\section*{Oxygen-supply ceiling on the oxide of liquid indium}

\textbf{Problem.} A flat pool of liquid indium stands for $t=60$~s at $T=450$~K in a glove box with total pressure $p=100$~kPa and O$_2$ mole fraction $x=1$~ppm. Find the greatest oxide thickness that the gas supply permits to grow. Can the growth exceed $2$~nm?

\textbf{Model.} Dilute O$_2$ in an ideal gas crosses a stagnant layer of assumed thickness $\delta=1$~mm with an assumed diffusivity $D=0.4$~cm$^2$/s. Diffusion is one-dimensional and quasi-steady: storage of oxygen in the layer is omitted. The oxide is taken to be a uniform In$_2$O$_3$ film with an assumed volume $V_{\mathrm{ox}}=40$~cm$^3$ per mole of formula units. All numerical results belong to this model.

\subsection*{Attempt (wrong)}

At the outer edge of the layer, $z=\delta$, the O$_2$ concentration is held at
\begin{equation}
c_0=\frac{xp}{RT}=2.67 \times 10^{-5}\ \mathrm{mol/m^3},
\end{equation}
where $R$ is the gas constant. With $c_s\ge 0$ at the surface, $z=0$, the equation $d^2c/dz^2=0$ gives $c=c_s+(c_0-c_s)z/\delta$. By Fick's law the flux towards the surface is
\begin{equation}
J=\frac{D(c_0-c_s)}{\delta}\le\frac{Dc_0}{\delta}.
\end{equation}
The O$_2$ delivered per unit area therefore obeys
\begin{equation}\label{eq:supply}
Q=\int_0^t J\,dt'\le Q_{\max}=\frac{Dc_0t}{\delta}=6.41 \times 10^{-5}\ \mathrm{mol/m^2}.
\end{equation}
The attempt takes the greatest amount of oxide per unit area to be
\begin{equation}\label{eq:fault}
N_{\max}=Q_{\max}\qquad\text{(wrong)}
\end{equation}
and obtains
\begin{equation}
h_{\mathrm{wrong}}=V_{\mathrm{ox}}Q_{\max}=2.57\ \mathrm{nm}\qquad\text{(wrong)}.
\end{equation}
It concludes, wrongly, that the supply permits more than $2$~nm.

\subsection*{Symptom}

Count oxygen atoms. The claimed film holds $3h_{\mathrm{wrong}}/V_{\mathrm{ox}}=1.92 \times 10^{-4}$~mol/m$^2$, but the gas delivers at most $2Q_{\max}=1.28 \times 10^{-4}$~mol/m$^2$. The film contains more oxygen than has arrived.

Applied to tin, the same reasoning makes equal amounts of SnO and SnO$_2$ from a given supply, although a mole of SnO$_2$ contains twice as much oxygen.

\subsection*{Faulty line}

Equation~\eqref{eq:fault} equates moles of oxide with moles of O$_2$. The balanced reaction for a metal M is
\begin{equation}
a\,\mathrm{M}+n\,\mathrm{O_2}\longrightarrow\mathrm{M}_a\mathrm{O}_b,\qquad n=\frac{b}{2}.
\end{equation}
Thus $n=1/2$ for SnO, $n=1$ for SnO$_2$ and $n=3/2$ for In$_2$O$_3$. Omitting $n$ gives every oxide the oxygen demand of SnO$_2$.

\subsection*{Mended derivation}

Equation~\eqref{eq:supply} stands. Forming $N$ moles of oxide per unit area consumes $nN$ moles of O$_2$, so $nN\le Q\le Q_{\max}$. The thickness grown, $h=V_{\mathrm{ox}}N$, satisfies
\begin{equation}
h\le h_{\max}=\frac{V_{\mathrm{ox}}Dc_0t}{n\delta}=\frac{V_{\mathrm{ox}}Dpt}{n\delta RT}\,x.
\end{equation}
Equality holds if $c_s=0$ throughout and all arriving oxygen is bound in the film. With the other parameters fixed, the ceiling is proportional to the ppm level. For In$_2$O$_3$,
\begin{equation}
h_{\max}=1.71\ \mathrm{nm},
\end{equation}
so the growth cannot exceed $2$~nm. The oxygen count now balances: $3h_{\max}/V_{\mathrm{ox}}=2Q_{\max}$.

\subsection*{Size of the error}

For a given oxide,
\begin{equation}
\frac{h_{\mathrm{wrong}}}{h_{\max}}=n.
\end{equation}
For the indium pool the attempt is too high by $0.855$~nm, or $50$\,\%, which reverses the verdict. The highest oxygen level at which the ceiling stays within $2$~nm is $1.17$~ppm; the attempt would give $0.779$~ppm.

The O$_2$ mole fraction $x$ is varied in the plot of $h_{\max}$ and $h_{\mathrm{wrong}}$ for In$_2$O$_3$, with $t=60$~s, $T=450$~K, $p=100$~kPa and the assumed $\delta$, $D$ and $V_{\mathrm{ox}}$ held fixed. Both thicknesses are proportional to $x$, but the line of the attempt is steeper by the factor $n=3/2$. Between $0.779$ and $1.17$~ppm, a range that includes the glove box at $1$~ppm, the two lines lie on opposite sides of $2$~nm and the attempt gives the wrong verdict.

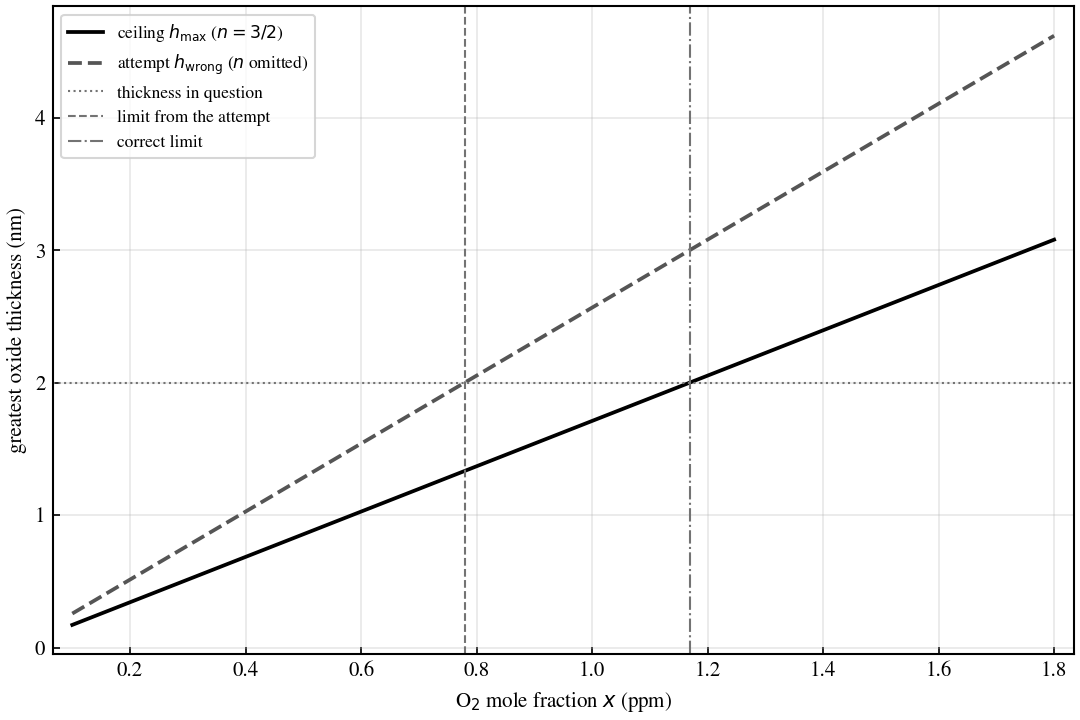

For SnO$_2$ the omission leaves the result unchanged. For SnO it gives half the true ceiling, so the value obtained is not an upper bound.